Dear colleague,

How does the bottom corner of a trench in Al₂O₃ respond when one condition of a thermal atomic layer etch with HF and trimethylaluminium (TMA) is changed? I derive a rule for repeated cycles and then apply it to six changes, each time arguing for the sign before calculating the size.

## The model

The trench is long and straight, so I work in its cross-section, where an area stands for a volume per unit length of trench. The oxide is a continuum. The vapour region $V$ is the space not filled by solid, together with its boundary.

In one cycle HF modifies a surface layer and TMA removes it. I take the cycle to be saturated and isotropic, in this sense: it removes every point of the oxide within a distance $d$ of the vapour region as that region stood at the start of the cycle, and nothing else. The etch per cycle $d$ does not depend on the orientation or curvature of the surface, or on the depth in the trench. Adding to a region all points within a distance $d$ of it is called a dilation by $d$.

Corners are named from the side of the solid. At an *inside* corner, such as the foot of the wall, the vapour fills a wedge of angle $\theta<\pi$. At an *outside* corner, such as the rim of the trench, the solid fills such a wedge. Angles in formulas are in radians.

## The corner rule

Let $D(P)$ be the distance from a point $P$ to the initial vapour region $V_0$. After one cycle the vapour region is the set $D\le d$. Suppose that after $n$ cycles it is the set $V_n$ on which $D\le nd$.

If $P$ lies within $d$ of $V_n$, the triangle inequality gives $D(P)\le(n+1)d$. Conversely, if $nd<D(P)\le(n+1)d$, draw the straight segment to $P$ from its nearest point in $V_0$. The point at a distance $nd$ along this segment belongs to $V_n$ and lies within $d$ of $P$, so the next cycle removes $P$. By induction,

$$V_N=\{P: D(P)\le L\},\qquad L=Nd. \tag{1}$$

Thus $N$ cycles equal one dilation by $Nd$. The same proof with unequal steps makes $L$ their sum.

At a sharp inside corner, draw from the vertex the two normals to the faces, pointing into the solid. They enclose a fan of angle $\pi-\theta$. Outside the fan the nearest vapour point lies on a face, so each face recedes parallel to itself by $L$. Inside the fan the nearest vapour point is the vertex, so the new surface is a circular arc centred on the old vertex and tangent to both faces.

At a sharp outside corner the solid is the intersection of two half-planes, and $D$ is the smaller of the distances to their edges. The solid with $D>L$ is the intersection of the same half-planes, each shifted by $L$. It is again a sharp wedge of angle $\theta$, and its vertex has moved along the bisector. The radius $R$ of the inside corner and the retreat $s$ of the outside corner are therefore

$$R=Nd,\qquad s=\frac{Nd}{\sin(\theta/2)}. \tag{2}$$

Two more quantities describe the oxide that the arc leaves in the inside corner. Extend the etched floor and wall until they meet. Their intersection lies at $R/\sin(\theta/2)$ from the centre of the arc, which fixes the gap $g$ between it and the arc. The fillet between the arc and the extended faces is a kite of area $R^2\cot(\theta/2)$ less a sector of angle $\pi-\theta$. The gap and the fillet area $A$ are

$$g=R\left[\frac{1}{\sin(\theta/2)}-1\right],\qquad A=R^2\left[\cot\frac{\theta}{2}-\frac{\pi-\theta}{2}\right]. \tag{3}$$

The rim and the foot can be treated separately while a straight piece of wall survives between them. For a trench of depth $H$ with sharp corners, the wall starts with length $H/\sin\theta$. It loses $L\cot(\theta/2)$ at the rim and nothing at the foot, so the condition is $L\cot(\theta/2)<H/\sin\theta$. For vertical walls this reads $L<H$.

## The reference case

Take an isolated trench in thick oxide, with vertical walls, sharp corners and an unmasked top. Its width $w$ is 20 nm and its depth is 60 nm. I assume an etch per cycle of 0.05 nm, so all the sizes below are results for this model.

After 100 cycles the bottom corner has a radius of 5 nm, a gap of 2.07 nm and a fillet area of 5.37 nm². The rim is still sharp and has retreated by 7.07 nm along its bisector. The depth is unchanged, because the top and the floor both recede by $L$.

## Change 1: more cycles, or a different etch per cycle

A sharp wedge contains no length of its own, so the etched corner has the single scale $L$. More cycles must enlarge it without changing its shape, with lengths growing as $N$ and areas as $N^2$.

Raising the count to 120 cycles gives a radius of 6 nm and a gap of 2.49 nm, both larger by 20 %. The fillet area grows by 44 %. Raising $d$ in the same proportion at fixed $N$ has the same effect.

Halving $d$ while doubling $N$ leaves $L$ as it was, and by (1) it leaves the whole profile as it was. Within this model, finer steps cannot give a sharper corner for the same recession of the wall.

## Change 2: a narrower trench

The fan at each bottom corner lies below the level of the floor and beyond the plane of the wall. The two fans point away from each other and do not overlap, however close the walls are. As long as the cycle stays saturated, the radius should therefore not respond to the width.

By (1) the etched trench is $w+2L$ wide, and its floor consists of a flat piece of the original length $w$ between two quarter circles. The arcs take up the fraction $2L/(w+2L)$ of the width. Narrowing the trench from 20 nm to 10 nm leaves the radius at 5 nm and raises this fraction from 0.333 to 0.500. The bottom becomes rounder as a whole although neither corner has changed.

## Change 3: a tapered wall

Tilt the walls so that the trench opens upwards. The vapour angle at the foot and the solid angle at the rim then both exceed a right angle by the tilt. The fan narrows, but its points are still measured from the same vertex. The radius should stay fixed, while the arc shortens and the gap falls.

Differentiating (3) at fixed $R$ gives

$$\frac{\partial g}{\partial\theta}=-\frac{R\cos(\theta/2)}{2\sin^2(\theta/2)}, \tag{4}$$

which is negative and equals $-R/\sqrt2$ for vertical walls. For a tilt of 10° this slope predicts that the gap falls by 0.617 nm. The full formula (3) gives a somewhat smaller fall, 0.544 nm, to a gap of 1.53 nm. The fillet area drops by 34 %, and the retreat of the rim drops to 6.53 nm.

## Change 4: corners that start rounded

Let both corners start as arcs of radius $r_0$, tangent to the faces. At the foot the centre of curvature lies in the vapour and the surface moves away from it, so the radius should grow. At the rim the centre lies in the solid and the surface moves towards it, so the radius should shrink.

The rounded inside corner is itself the dilation by $r_0$ of a sharp wedge of vapour, and successive dilations add. At the outside corner, a point of the solid in the rounded sector at a distance $q$ from the centre has $D=r_0-q$, so the new surface is a concentric arc. The two radii are

$$R=r_0+L,\qquad R_{\rm out}=r_0-L\quad(L\le r_0). \tag{5}$$

At $L=r_0$ the outside arc has shrunk to its centre, which is the point that an initially sharp rim would have reached. From then on the two rims have the same history.

With an initial radius of 3 nm, the bottom radius ends at 8 nm, which is 60 % above the reference. Equation (3) holds with this $R$, so the fillet area is multiplied by 2.56. The rim becomes sharp after 60 cycles, and after 100 cycles it coincides with the reference rim. The foot retains its initial radius as an additive term, whereas the rim loses all trace of it.

## Change 5: too little HF at the bottom

Now relax saturation while keeping isotropy. Let $\varepsilon$ be the HF exposure per cycle, in units of a characteristic exposure. I assume that the modified fraction $f$ of the surface obeys $\mathrm{d}f/\mathrm{d}\varepsilon=1-f$, starting from zero in each cycle, and that the TMA step then removes a uniform thickness $fd$.

I also take $\varepsilon$ to be uniform within a distance $2Nd$ of the original bottom vertex. A front advances by at most $Nd$ in the whole run, so the conditions farther out cannot affect the arc. Each cycle is then locally a dilation by a shorter step, and the radius should fall while the surface remains a circular arc.

Integrating the rate law and using (1) gives

$$R=Nd\,(1-e^{-\varepsilon}),\qquad \frac{\partial\ln R}{\partial\ln\varepsilon}=\frac{\varepsilon}{e^{\varepsilon}-1}. \tag{6}$$

The reference case is the limit of large $\varepsilon$, in which the response to exposure vanishes. At an assumed exposure of 2 the radius is 4.32 nm, or 13.5 % below the reference. A small relative change in exposure then changes the radius by 0.313 times that relative change.

The adjacent wall recedes by the same reduced distance $Nfd$. Adding cycles to restore the recession therefore restores the radius as well.

## Change 6: a thin film on an inert support

Keep the initial vapour region of the reference case, but let the oxide be a film of thickness $t$ on a support that is not etched and has a sharp right-angled corner. That corner is farther from the vapour than the flat parts of the support are. The oxide in the corner should therefore clear last.

The film inside the fan is a square of side $t$, with one vertex at the original vapour corner. The segment from any point of the square to that vertex lies within the film, so the proof of (1) still applies to the oxide. The wall and floor clear at $L=t$, and the far vertex of the square clears at $L=\sqrt2\,t$.

Between these two stages, the etched part of the square consists of two right triangles with legs $t$ and $\sqrt{L^2-t^2}$, together with a sector of angle $\pi/2-2\arccos(t/L)$. The residue has the area

$$A_{\rm res}=t^2-t\sqrt{L^2-t^2}-L^2\left[\frac{\pi}{4}-\arccos\frac{t}{L}\right],\qquad t\le L\le\sqrt2\,t. \tag{7}$$

For a film of 5 nm, the flat parts clear after 100 cycles and leave 5.37 nm² in each bottom corner. After 120 cycles, 1.23 nm² remains. The corner is clear after 142 cycles. The required overetch in $L$ is $\sqrt2-1$, or 41.4 %, whatever the values of $t$ and $d$.

Rounding the corner of the support to a radius $\rho\le t$, with the vapour region unchanged, brings its farthest point closer and should shorten the overetch. The centre of the support's arc lies on the bisector at $\sqrt2\,(t-\rho)$ from the vapour vertex, so the film clears at

$$L=\sqrt2\,(t-\rho)+\rho. \tag{8}$$

For a support radius of 2 nm this takes 125 cycles. At $\rho=t$ the overetch vanishes.

## The predictions side by side

For the bottom corner in thick oxide, the results are as follows.

| Case | $R$ (nm) | $g$ (nm) | $A$ (nm²) |
|---|---|---|---|
| Reference | 5 | 2.07 | 5.37 |
| 120 cycles | 6 | 2.49 | 7.73 |
| Width of 10 nm | 5 | 2.07 | 5.37 |
| Walls tilted by 10° | 5 | 1.53 | 3.52 |
| Initial radius of 3 nm | 8 | 3.31 | 13.7 |
| HF exposure of 2 | 4.32 | 1.79 | 4.01 |

In every row the increase in the bottom radius equals the recession of the adjacent wall. You can test this equality on cross-sections taken before and after the etch without knowing $d$ or $N$. If the two lengths differ, the cycles near that corner are not uniform isotropic dilations.

Only the line for the corner that starts rounded, with $r_0$ = 3 nm, misses the origin when the gap $g$ is plotted against the number of cycles at $d$ = 0.05 nm; it runs parallel to the reference, 1.24 nm above it. A tilt of 10° and an HF exposure of 2 both lower the slope instead, the first by narrowing the fan at the same radius and the second by shortening each step.

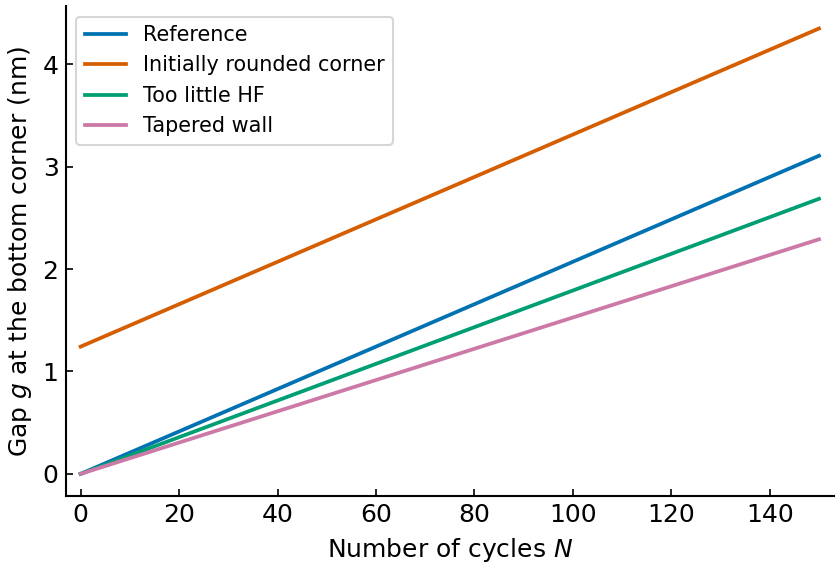

With best wishes,

Your colleague in theory